# Does the silicon anneal need a depth-resolved model?

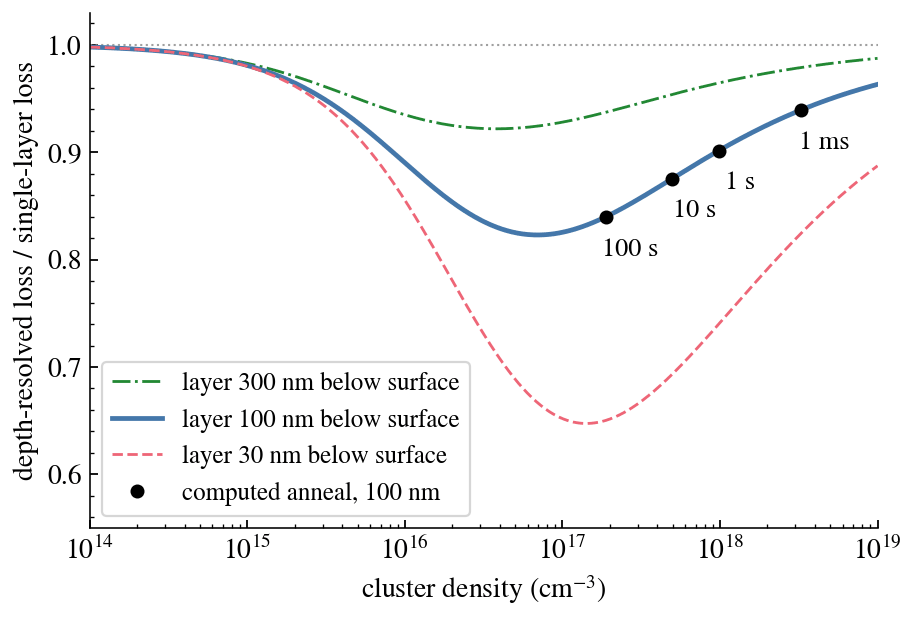

Hi Nokuthula,

Keep the single-layer model for your layer 100 nm below the surface. If you move the implant up to 30 nm, switch to the depth-resolved one. The figure shows why.

The system is silicon at 1073 K with excess interstitial atoms, most of them bound in immobile clusters. Clusters release single atoms, which diffuse to the surface and are lost. Your model gives the whole 100 nm wide layer one concentration of free atoms. The vertical axis shows what fraction of that model's loss rate survives once the concentration may vary with depth. The distance below the dotted line at 1.0 is therefore your error.

**How large is it for you?** Follow the black dots on the solid blue curve from right to left. That is the direction of time: clusters become fewer as the anneal proceeds, and the error grows. By 100 s you are almost at the bottom of the curve. Read off the value at that bottom and subtract it from 1. This is the largest error the estimate allows for your geometry, whatever the cluster density.

Now compare it with your furnace. With a rough activation energy of 4 eV, a temperature error of 5 K changes a rate by 22%. The blue curve never gets that far from 1. The dashed salmon curve does, and it stays below 0.8 for about two decades of cluster density.

**Where does the error come from?** A free atom travels a typical distance $\ell$ before a cluster captures it. At the density of the 100 s dot, $\ell$ is 29 nm. Let $L$ be the distance from the layer to the surface and $W = 100$ nm the layer's width. You can treat the loss like a current through two resistors in series, with each resistance written as a length of diffusion path:

- The trip from the layer to the surface counts as $L$ in both models.
- Getting atoms out of the clusters counts as $\ell^2/W$ in the single-layer model, because clusters at every depth help equally. That is $29^2/100 \approx 8.4$ nm.
- With depth resolved, and $\ell$ well below $W$, it counts as about $\ell$, or 29 nm. Only clusters near the front edge can supply the surface effectively.

A longer path means a smaller loss, so the ratio for your layer is

$$\frac{100+8.4}{100+29} \approx 0.84,$$

which is the height of the 100 s dot.

The single-layer model has thus left out about 21 nm of path, and at this cluster density that length is the same for all three curves. What changes is the path it is compared with. Go straight down from the 100 s dot to the salmon curve: there the missing 21 nm is part of a total of only 59 nm, and about a third of the loss disappears. Go straight up to the green dash-dotted curve and it is 21 nm out of 329 nm, or 6%.

**When can you forget about depth altogether?** At both ends of the density axis the curves head back towards 1, for opposite reasons. On the left, clusters are so sparse that a free atom crosses the layer many times before capture, so the concentration really is nearly uniform. Below $10^{15}$ cm$^{-3}$ the error is about 2% or less for all three depths. On the right, clusters are so dense that $\ell$ becomes short compared with $L$, and the trip to the surface limits the loss in both models. This second recovery is slow for a shallow layer: look how far the salmon curve still is from 1 at the right edge.

**What does it do to your final answer?** In the single-layer run, about 20% of the atoms have left after 100 s, most of them between 10 s and 100 s. Over that stretch the dots put the correction at roughly 12 to 16%. So the lost share drops by about 3 percentage points, to 17 or 18%. For comparison, raising all the cluster energies in the model by 0.05 eV increases the lost share by about 10 points. If you have a free afternoon, spend it on the energies.

Two cautions:

1. The curves assume that clusters stay evenly spread through the layer. In a real one, those nearest the surface dissolve first, which lengthens the path and lowers the loss further. Treat the correction as a low estimate, especially late in the anneal.
2. The time labels belong to the blue curve only. A 30 nm layer loses atoms faster, so it will reach a given cluster density at a different time. Take the density from your own run before you read the salmon curve.

Best,
Teodor